Six filled and six empty levels, evenly spaced by $d$, can each hold one pair of electrons. An attraction $g$ scatters pairs between levels. In the particle-particle random-phase approximation, the energies $\omega$ for adding or removing a pair, measured from mid-gap, solve $F(\omega)=1/g$.

**1. In panel (a), why is the black curve lowest at the centre?**

The magenta sum grows as $\omega$ nears the lowest empty pair level, and the green one as it nears the highest filled level. They are mirror images, so where they cross their slopes cancel. The black curve is flat there, at twice the height of the crossing.

**2. In panel (b), what does a stronger attraction do to the two solutions?**

It lowers the line $1/g$, so the crossings move inward: removal on the left, addition on the right. They merge when the line touches the bottom of the curve. The reciprocal of that height is the critical coupling $g_c$.

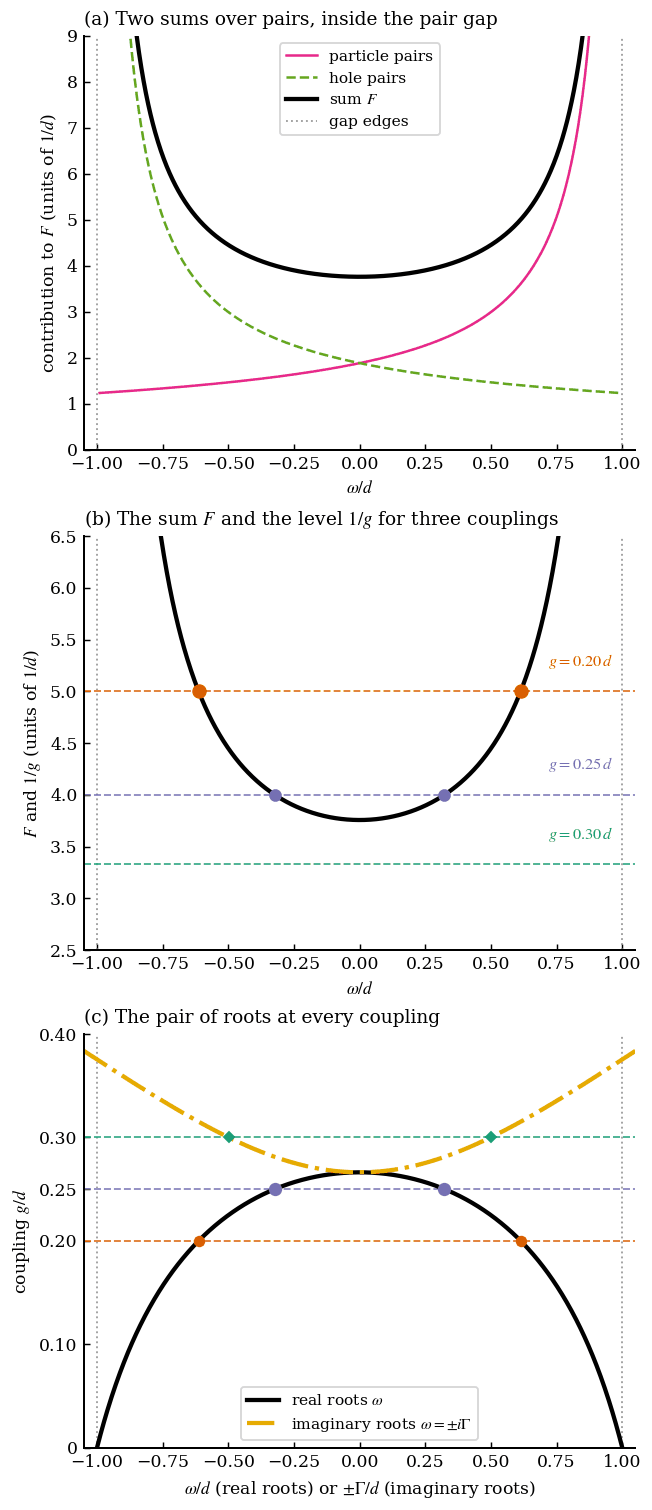

**3. The teal line in (b) misses the curve. Where have its solutions gone?**

Panel (c) finds them on the yellow branch, where $\omega=\pm i\Gamma$. An amplitude $e^{-i\omega t/\hbar}$ then includes one that grows as $e^{\Gamma t/\hbar}$. Read $\Gamma$ at the teal diamonds: the growth time $\hbar/\Gamma$ is about $2\hbar/d$. The unpaired filling used as the starting point is unstable to pairing.

**4. How quickly does the addition energy fall near the merger, and does the true energy follow?**

The top of the black curve in (c) is nearly a parabola, so $g_c-g\propto\omega^2$ and $\omega\propto\sqrt{g_c-g}$. With $g_c\approx0.266\,d$, going from $g=0.20\,d$ to $0.25\,d$ cuts the distance to $g_c$ from $0.066\,d$ to $0.016\,d$, about fourfold. The root should therefore halve; the orange and purple dots very nearly do this.

The true energy does not follow. Exact diagonalization of the same model still gives an addition energy of $0.79\,d$ at $g=0.25\,d$, far to the right of the purple dot. The collapse belongs to the approximation, which is already poor before its roots turn imaginary.